# Why does a critical mixture obey a Stokes–Einstein law when nothing in it is a sphere?

## Question

Take a binary liquid at its critical composition, say 2,6-lutidine and water just below the lower critical solution temperature. I would like to derive the mode-coupling rate at which a composition fluctuation of wave number $k$ relaxes,

$$\frac{k_BT}{6\pi\eta_s\xi^3}\,K(k\xi),\qquad K(x)=\frac34\left[1+x^2+\left(x^3-\frac1x\right)\arctan x\right],$$

where $\xi$ is the correlation length, $\eta_s$ the shear viscosity and $K$ the Kawasaki function.

Why does the viscosity enter a diffusion problem, and why with the $6\pi$ of a sphere? How can the rate stay finite at $T_c$ if the diffusion coefficient goes to zero? And how do the relations between the dynamic exponents follow? I am looking for a derivation from stated premises, with some numbers at the end.

## Answer

The composition is carried along by the thermal shear flow of the liquid, and your formula is the rate of that transport. The viscosity enters because it sets the lifetime of the flow. The correlation length enters because it sets the distance over which the composition fluctuates as a unit.

### 1. Conventions and premises

The liquid fills a periodic box of large volume $V$ and is in equilibrium in the one-phase region, which for a lower critical solution temperature is $T<T_c$. Let $\psi(\mathbf r,t)$ be the deviation of the composition from its mean, $\mathbf v(\mathbf r,t)$ the velocity and $\rho$ the constant mass density. Fourier components are $\psi_{\mathbf k}=\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}\psi(\mathbf r)$, and $V^{-1}\sum_{\mathbf q}$ becomes $\int_{\mathbf q}\equiv\int d^3q/(2\pi)^3$.

**Premise 1: Ornstein–Zernike statics.** The equilibrium weight is $\exp[-(F+E_{\rm kin})/k_BT]$, with

$$F=\frac12\int d^3r\left[\frac{\psi^2}{\chi_0}+c\,(\nabla\psi)^2\right],\qquad E_{\rm kin}=\frac{\rho}{2}\int d^3r\,v^2 .$$

Here $\chi_0$ is the full susceptibility, which diverges at $T_c$, and $c$ is a constant. The flow is incompressible, $\nabla\cdot\mathbf v=0$. Equipartition then gives

$$\langle|\psi_{\mathbf k}|^2\rangle=Vk_BT\chi_k,\qquad \chi_k=\frac{\chi_0}{1+k^2\xi^2},\qquad \xi^2=c\chi_0, \tag{1}$$

$$\langle v_{i,\mathbf p}\,v^*_{j,\mathbf p}\rangle=V\,\frac{k_BT}{\rho}\,P_{ij}(\mathbf p),\qquad P_{ij}(\mathbf p)=\delta_{ij}-\frac{p_ip_j}{p^2}. \tag{2}$$

**Premise 2: model H dynamics.** With the chemical potential $\mu=\delta F/\delta\psi$, and with the flow equation taken linear in $\mathbf v$,

$$\partial_t\psi+\mathbf v\cdot\nabla\psi=\lambda_0\nabla^2\mu+\theta, \tag{3}$$

$$\rho\,\partial_t\mathbf v=\eta_0\nabla^2\mathbf v+P\,(\mu\nabla\psi+\boldsymbol\zeta). \tag{4}$$

The constants $\lambda_0$ and $\eta_0$ are the bare transport coefficient and the bare viscosity. The transverse projector $P$ takes the place of the pressure. The Gaussian white noises $\theta$ and $\boldsymbol\zeta$ have the strengths that the fluctuation–dissipation theorem requires.

The two coupling terms belong together. Advection changes $F$ at the rate $-\int d^3r\,\mu\,\mathbf v\cdot\nabla\psi$, and the force $\mu\nabla\psi$ changes $E_{\rm kin}$ at the opposite rate. The coupling therefore conserves $F+E_{\rm kin}$ and is the reversible part of the dynamics.

**Premise 3: one-loop closure.** In a memory kernel, an average of four fields is replaced by products of ordinary two-field correlation functions. The velocity correlation (2) decays as $\exp(-\eta_sp^2t/\rho)$, where the full viscosity $\eta_s$ is taken to be independent of wave number and frequency.

**Premise 4: fast momentum.** Shear flow relaxes much faster than composition. Formally, we take $\rho\to0$ at fixed $\eta_s$.

### 2. An equation for the correlation function

Incompressibility gives $\mathbf v\cdot\nabla\psi=\nabla\cdot(\mathbf v\psi)$, and Premise 1 gives $\mu_{\mathbf k}=\psi_{\mathbf k}/\chi_k$. In Fourier space, (3) thus reads

$$\partial_t\psi_{\mathbf k}=-\Gamma^0_k\,\psi_{\mathbf k}+R_{\mathbf k}+\theta_{\mathbf k},$$

$$\Gamma^0_k=\frac{\lambda_0k^2}{\chi_k},\qquad R_{\mathbf k}=-\frac{i}{V}\sum_{\mathbf q}\mathbf k\cdot\mathbf v_{\mathbf k-\mathbf q}\,\psi_{\mathbf q}. \tag{5}$$

Without the advective term $R_{\mathbf k}$, the mode would relax at the background rate $\Gamma^0_k$. Its diffusion coefficient would be $\lambda_0/\chi_0=\lambda_0c/\xi^2$.

Define the normalised correlation function

$$\phi_k(t)=\frac{\langle\psi_{\mathbf k}(t)\,\psi^*_{\mathbf k}(0)\rangle}{\langle|\psi_{\mathbf k}|^2\rangle}.$$

Since $R_{\mathbf k}$ is odd in $\mathbf v$, it has no equal-time correlation with $\psi_{\mathbf k}$. Equations (3) and (4) define a stationary Markov process, so the Mori–Zwanzig identity applies. Projection on $\psi_{\mathbf k}$ gives

$$\frac{d\phi_k}{dt}=-\Gamma^0_k\,\phi_k(t)-\int_0^tds\,M_k(s)\,\phi_k(t-s), \tag{6}$$

$$M_k(t)=\frac{\langle R_{\mathbf k}(t)\,R^*_{\mathbf k}(0)\rangle}{\langle|\psi_{\mathbf k}|^2\rangle}.$$

In the kernel, $R_{\mathbf k}$ evolves with $\psi_{\mathbf k}$ projected out. The memory term carries a minus sign because the reversible part of the evolution operator is antisymmetric in the equilibrium scalar product.

### 3. The one-loop rate

The kernel contains an average of two velocities and two compositions, which Premise 3 splits into pairs. Mixed pairs vanish: by isotropy the correlation of a scalar with $\mathbf v_{\mathbf p}$ points along $\mathbf p$, while $\mathbf v_{\mathbf p}$ is perpendicular to $\mathbf p$. In the remaining pairing, translation invariance sets the two summation wave vectors equal. Write $\mathbf p=\mathbf k-\mathbf q$ and insert (1) and (2). The factors of $V$ combine into one $V^{-1}\sum_{\mathbf q}$, and

$$M_k(t)=\frac{k_BT}{\chi_k}\int_{\mathbf q}\mathbf k\cdot P(\mathbf p)\cdot\mathbf k\;\chi_q\,\phi_q(t)\,\frac{e^{-\eta_sp^2t/\rho}}{\rho}. \tag{7}$$

The last factor has a width in time of $\rho/(\eta_sp^2)$ and an area

$$\int_0^\infty dt\,\frac{e^{-\eta_sp^2t/\rho}}{\rho}=\frac{1}{\eta_sp^2}.$$

The density drops out of the area: a lighter liquid has a larger mean square velocity, but that velocity lasts for a proportionally shorter time.

Under Premise 4 the width shrinks to zero for every $p\neq0$. The weight $1/p^2$ is integrable in three dimensions, so a shrinking neighbourhood of $p=0$ contributes nothing in the limit. We may therefore put $\phi_q(0)=1$ in (7) and take $\phi_k(t)$ out of the integral in (6). The decay is then exponential,

$$\phi_k(t)=e^{-\Gamma_kt},\qquad\Gamma_k=\Gamma^0_k+\Gamma^{\rm mc}_k,$$

with the mode-coupling rate

$$\Gamma^{\rm mc}_k=\frac{k_BT}{\chi_k}\int_{\mathbf q}\chi_q\,\frac{\mathbf k\cdot P(\mathbf p)\cdot\mathbf k}{\eta_s\,p^2},\qquad\mathbf p=\mathbf k-\mathbf q. \tag{8}$$

### 4. Doing the integral

Equation (8) is a convolution of $\chi_q$ with $P_{ij}(\mathbf p)/(\eta_sp^2)$, so it becomes a product in real space. The first factor is the transform of

$$\chi(r)=\frac{\chi_0}{4\pi\xi^2}\,\frac{e^{-r/\xi}}{r}, \tag{9}$$

as one checks from $\int_0^\infty dr\,e^{-r/\xi}\sin(kr)/k=\xi^2/(1+k^2\xi^2)$.

For the second factor, start from the fact that $1/p^2$ is the transform of $1/(4\pi r)$. Because $\nabla^2r=2/r$, the function $-r/8\pi$ corresponds to $1/p^4$, up to a constant that derivatives remove. Multiplication by $p_ip_j$ acts as $-\partial_i\partial_j$, so $p_ip_j/p^4$ corresponds to

$$\frac{\partial_i\partial_jr}{8\pi}=\frac{\delta_{ij}-\hat r_i\hat r_j}{8\pi r}.$$

Subtracting this from $\delta_{ij}/(4\pi r)$ and dividing by $\eta_s$ gives the Oseen tensor,

$$O_{ij}(\mathbf r)=\frac{\delta_{ij}+\hat r_i\hat r_j}{8\pi\eta_s\,r}. \tag{10}$$

By construction it is the steady Stokes flow at $\mathbf r$ due to a unit point force at the origin.

Let $u$ be the cosine of the angle between $\mathbf r$ and $\mathbf k$. Then $\mathbf k\cdot O\cdot\mathbf k=k^2(1+u^2)/(8\pi\eta_sr)$, and the convolution theorem turns (8) into

$$\Gamma^{\rm mc}_k=\frac{k_BT\,k^2}{\chi_k}\int d^3r\;e^{-ikru}\,\chi(r)\,\frac{1+u^2}{8\pi\eta_s\,r}. \tag{11}$$

The volume element $2\pi r^2\,dr\,du$ cancels both factors of $1/r$. With $x=k\xi$ and $\chi_0/\chi_k=1+x^2$,

$$\Gamma^{\rm mc}_k=\frac{k_BT\,k^2(1+x^2)}{16\pi\eta_s\xi^2}\int_{-1}^1du\,(1+u^2)\int_0^\infty dr\,e^{-r/\xi-ikru}.$$

The radial integral is $\xi/(1+ixu)$. Its imaginary part is odd in $u$ and drops out, and its real part is $\xi/(1+x^2u^2)$. Hence

$$\Gamma^{\rm mc}_k=\frac{k_BT}{16\pi\eta_s\xi^3}\,x^2(1+x^2)\,J(x),\qquad J(x)=\int_{-1}^1du\,\frac{1+u^2}{1+x^2u^2}. \tag{12}$$

Polynomial division gives

$$\frac{1+u^2}{1+x^2u^2}=\frac1{x^2}+\frac{1-x^{-2}}{1+x^2u^2},$$

so that

$$J(x)=\frac{2}{x^2}\left[1+\left(x-\frac1x\right)\arctan x\right].$$

Finally, $(1+x^2)(x-1/x)=x^3-1/x$ and $2/(16\pi)=\tfrac34\cdot1/(6\pi)$. The result is

$$\boxed{\;\Gamma^{\rm mc}_k=\frac{k_BT}{6\pi\eta_s\xi^3}\,K(k\xi),\qquad K(x)=\frac34\left[1+x^2+\left(x^3-\frac1x\right)\arctan x\right]\;} \tag{13}$$

### 5. Long wavelengths: the Stokes–Einstein law

For $x\ll1$, insert $\arctan x=x-x^3/3+x^5/5-\dots$ to get

$$\left(x^3-\frac1x\right)\arctan x=-1+\frac{x^2}{3}+\frac{4x^4}{5}+O(x^6).$$

The constant terms in $K$ cancel, leaving $K(x)=x^2+\tfrac35x^4+O(x^6)$. The relaxation is diffusive:

$$\Gamma^{\rm mc}_k\to Dk^2,\qquad\boxed{\;D=\frac{k_BT}{6\pi\eta_s\xi}\;} \tag{14}$$

To see where the $6\pi$ comes from, let $k\to0$ in (11). The angular mean of $1+u^2$ is $4/3$, which turns $1/(8\pi)$ into $1/(6\pi)$:

$$D=\frac{k_BT}{6\pi\eta_s}\,\overline{r^{-1}},\qquad\overline{r^{-1}}=\frac{\int d^3r\,\chi(r)/r}{\int d^3r\,\chi(r)}.$$

So the $6\pi$ is the angular average of the Oseen tensor, and the effective radius is the harmonic mean distance between correlated points. For the form (9), the normalised radial weight is $re^{-r/\xi}/\xi^2$, which gives $\overline{r^{-1}}=1/\xi$.

The same average produces the Stokes mobility. Spread a force uniformly over a spherical surface of radius $a$. The mean velocity of that surface per unit force is (10) averaged over pairs of surface points. Two points at angular separation $\alpha$ are a distance $2a\sin(\alpha/2)$ apart, so

$$\overline{r^{-1}}=\frac12\int_0^\pi\frac{\sin\alpha\,d\alpha}{2a\sin(\alpha/2)}=\frac1a,$$

and the mobility is $1/(6\pi\eta_sa)$. An Ornstein–Zernike fluctuation and a sphere of radius $\xi$ share the same harmonic mean distance.

### 6. The critical point

For $x\gg1$, insert $\arctan x=\pi/2-1/x+1/(3x^3)-\dots$. The $x^2$ terms in $K$ cancel, leaving

$$K(x)=\frac{3\pi}{8}x^3+1+O(1/x).$$

The leading term removes $\xi$ from (13):

$$\boxed{\;\Gamma^{\rm mc}_k=\frac{k_BT_c\,k^3}{16\,\eta_s}\quad\text{at }T=T_c\;} \tag{15}$$

This is consistent with $D\to0$, because (14) describes the window $k\ll1/\xi$, which closes as $\xi\to\infty$. At fixed $k$, the phase factor in (11) takes over from $e^{-r/\xi}$ in cutting off the radial integral. Indeed, (15) is (14) with $\xi$ replaced by $8/(3\pi k)$.

### 7. When the mode-coupling rate dominates

The total rate also contains the background (5), which is $\Gamma^0_k=\lambda_0c\,x^2(1+x^2)/\xi^4$. Dividing by (13) gives

$$\frac{\Gamma^0_k}{\Gamma^{\rm mc}_k}=\frac{\ell}{\xi}\,\frac{x^2(1+x^2)}{K(x)}=\frac{\ell}{\xi}\,\frac{8}{3J(x)},\qquad\ell=\frac{6\pi\eta_s\lambda_0c}{k_BT}. \tag{16}$$

The integrand of $J$ is at least $1/(1+x|u|)^2$, so $J(x)\ge2/(1+x)$. Therefore

$$\frac{\Gamma^0_k}{\Gamma^{\rm mc}_k}\le\frac43\left(\frac{\ell}{\xi}+k\ell\right).$$

Under Premises 1–4, the Kawasaki rate thus dominates when $\xi\gg\ell$ and $k\ell\ll1$, whatever the value of $k\xi$.

### 8. The exponent relations

The steps leading to (8) go through for a Gaussian weight with a general $\chi_q$, for a viscosity that depends on wave number, and in any dimension $d>2$. We can therefore replace the Ornstein–Zernike form and the constant viscosity by a scaling assumption.

**Premise 5: scaling.** Near $T_c$,

$$\chi_q=\chi_0\,g(q\xi),\quad\chi_0\propto\xi^{2-\eta},\qquad\eta_s(p)=\eta_s\,h(p\xi),\quad\eta_s\propto\xi^{x_\eta}.$$

Here $\eta\ge0$ is the static anomalous dimension, $x_\eta\ge0$ is the viscosity exponent, and $g(0)=h(0)=1$. Both $\chi_q$ and $\eta_s(p)$ have finite limits as $\xi\to\infty$ at fixed nonzero wave number. This requires $g(y)\propto y^{-2+\eta}$ and $h(y)\propto y^{-x_\eta}$ at large $y$.

Define the full transport coefficient by $\Gamma_k\to\lambda k^2/\chi_0$ as $k\to0$, and its exponent by $\lambda\propto\xi^{x_\lambda}$. The angular mean of $\hat{\mathbf k}\cdot P\cdot\hat{\mathbf k}$ is $(d-1)/d$. With $\mathbf y=\mathbf p\xi$, equation (8) gives

$$\lambda-\lambda_0=\frac{k_BT\,\chi_0\,\xi^{2-d}}{\eta_s}\;\frac{d-1}{d}\int\frac{d^dy}{(2\pi)^d}\,\frac{g(y)}{y^2\,h(y)}. \tag{17}$$

The integral converges at small $y$ because $d>2$. At large $y$ its radial integrand goes as $y^{d-5+\eta+x_\eta}$, so it converges if $4-d-\eta-x_\eta>0$. Under that condition it is a pure number. The prefactor then grows as $\xi^{4-d-\eta-x_\eta}$ and outgrows $\lambda_0$, which gives

$$\boxed{\;x_\lambda+x_\eta=4-d-\eta\;} \tag{18}$$

The same substitution at nonzero $k$, with $\mathbf x=\mathbf k\xi$, gives

$$\Gamma^{\rm mc}_k=\frac{k_BT}{\eta_s\,\xi^d}\;\frac{1}{g(x)}\int\frac{d^dy}{(2\pi)^d}\,g(|\mathbf x-\mathbf y|)\,\frac{\mathbf x\cdot P(\mathbf y)\cdot\mathbf x}{y^2\,h(y)}.$$

The dynamic exponent $z$ is defined by writing the rate as $\xi^{-z}$ times a function of $k\xi$. Reading off the prefactor, and then using (18),

$$\boxed{\;z=d+x_\eta=4-\eta-x_\lambda\;} \tag{19}$$

Equation (13) is the case $d=3$, $\eta=0$, $x_\eta=0$. It has $x_\lambda=1$ and $z=3$, in agreement with the $k^3$ in (15).

### 9. The viscosity exponent to first order

Relations (18) and (19) leave one dynamic exponent open. One iteration of the closure supplies it in $d=3$. With Premise 1, the force $\mu\nabla\psi$ in (4) is a gradient plus the divergence of the stress $-c\,\partial_i\psi\,\partial_j\psi$. The volume integral of its shear component is

$$\Sigma=-\frac cV\sum_{\mathbf q}q_1q_2\,|\psi_{\mathbf q}|^2 .$$

The Green–Kubo formula gives the added viscosity as $\Delta\eta_s=(Vk_BT)^{-1}\int_0^\infty dt\,\langle\Sigma(t)\Sigma(0)\rangle$. Factorising yields two equal pairings, each decaying as $e^{-2\Gamma_qt}$, so the factors of 2 cancel:

$$\Delta\eta_s=k_BT\,c^2\int_{\mathbf q}\frac{q_1^2q_2^2\,\chi_q^2}{\Gamma_q}.$$

Use (13) for $\Gamma_q$ up to a fixed cutoff $q_m$. The angular mean of $q_1^2q_2^2$ is $q^4/15$, and $c\chi_q=\xi^2/(1+y^2)$ with $y=q\xi$. For $q_m\xi\gg1$,

$$\frac{\Delta\eta_s}{\eta_s}=\frac{1}{5\pi}\int_0^{q_m\xi}\frac{y^6\,dy}{(1+y^2)^2K(y)}\simeq\frac{8}{15\pi^2}\ln(q_m\xi)+\text{const}.$$

Premise 5 identifies this logarithm with the first-order term of $(q_m\xi)^{x_\eta}=1+x_\eta\ln(q_m\xi)+\dots$. To this order, $x_\eta=8/(15\pi^2)$, which is 0.054, and $z$ is 3.05.

### 10. Numerical illustration

Take a model mixture standing for 2,6-lutidine and water at the critical composition, below its lower critical solution temperature. All of the following parameters are assumed, so the results belong to the model and are not data on the real mixture:

- the critical temperature $T_c$ is 300 K;
- the viscosity $\eta_s$ is 0.002 Pa s, held constant as in Premise 3;
- the density $\rho$ is 1000 kg/m³;
- the correlation length is $\xi=\xi_0[(T_c-T)/T_c]^{-\nu}$, with $\xi_0$ equal to 0.25 nm and $\nu$ equal to 0.63;
- the background length $\ell$ of (16) is fixed at 1 nm;
- the refractive index $n$ is 1.4.

Light of vacuum wavelength $\Lambda$ equal to 633 nm, scattered through a right angle, selects $k=(4\pi n/\Lambda)\sin(\pi/4)$, which is 0.0197 nm⁻¹. The crossover $k\xi=1$ lies at $T_c-T=T_c(k\xi_0)^{1/\nu}$, or 0.065 K. Equations (13), (14) and (16) give:

| $T_c-T$ (K) | $\xi$ (nm) | $k\xi$ | $D$ (m²/s) | $Dk^2$ (s⁻¹) | $\Gamma^{\rm mc}_k$ (s⁻¹) | $\Gamma^0_k$ (s⁻¹) |
|---|---|---|---|---|---|---|
| 1 | 9.09 | 0.179 | 1.20 × 10⁻¹¹ | 4650 | 4740 | 528 |
| 0.1 | 38.8 | 0.762 | 2.83 × 10⁻¹² | 1090 | 1430 | 44.6 |
| 0.01 | 165 | 3.25 | 6.64 × 10⁻¹³ | 257 | 999 | 17.9 |
| 0.001 | 706 | 13.9 | 1.56 × 10⁻¹³ | 60.1 | 983 | 16.5 |

The ratio of the total composition rate to the shear rate at the same wave number, $\rho\Gamma_k/(\eta_sk^2)$, is largest in the first row. There it is 6.8 × 10⁻⁶, consistent with Premise 4. The background is 11 percent of the mode-coupling rate in the first row and 1.7 percent in the last.

In the first row the Kawasaki rate exceeds the Stokes–Einstein value $Dk^2$ by 1.9 percent. From the first row to the last, $D$ falls by a factor of 77, while $\Gamma^{\rm mc}_k$ falls by a factor of 4.8. In the last row $\Gamma^{\rm mc}_k$ is 16 times $Dk^2$ and lies within one part in a thousand of the critical value (15), which is 982 s⁻¹.

The distance $T_c-T$ from the critical point runs continuously in the figure, which shows the three rates of the table at the fixed wave number of 0.0197 nm⁻¹ and the constant viscosity of 0.002 Pa s. Far from $T_c$ the Kawasaki rate follows $Dk^2$, but the two part near $k\xi=1$: $Dk^2$ keeps falling as $T_c$ is approached, while $\Gamma^{\rm mc}_k$ levels off at the critical value (15). The background $\Gamma^0_k$ stays below $\Gamma^{\rm mc}_k$ over the whole range.

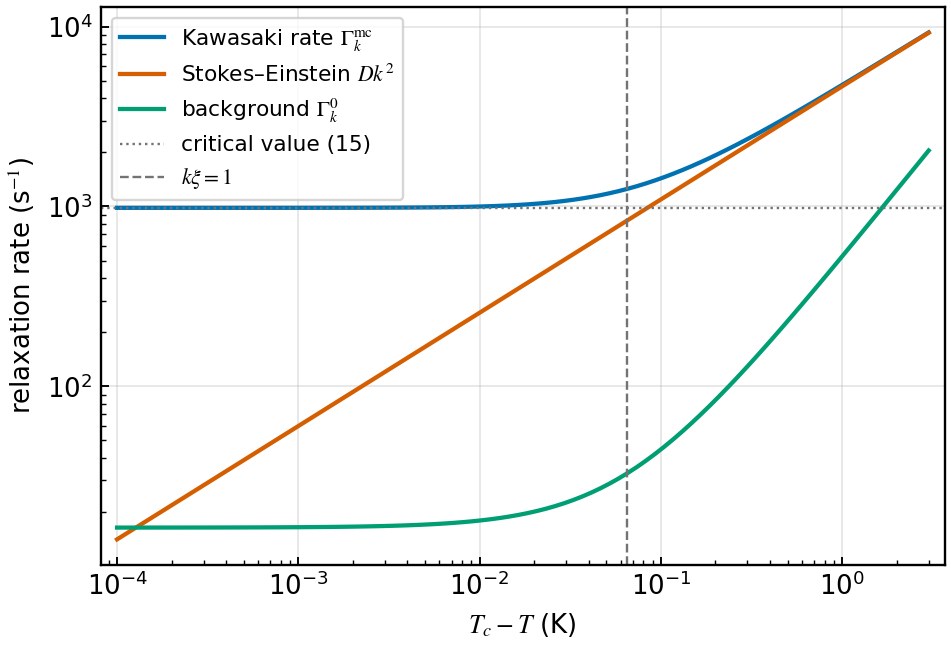

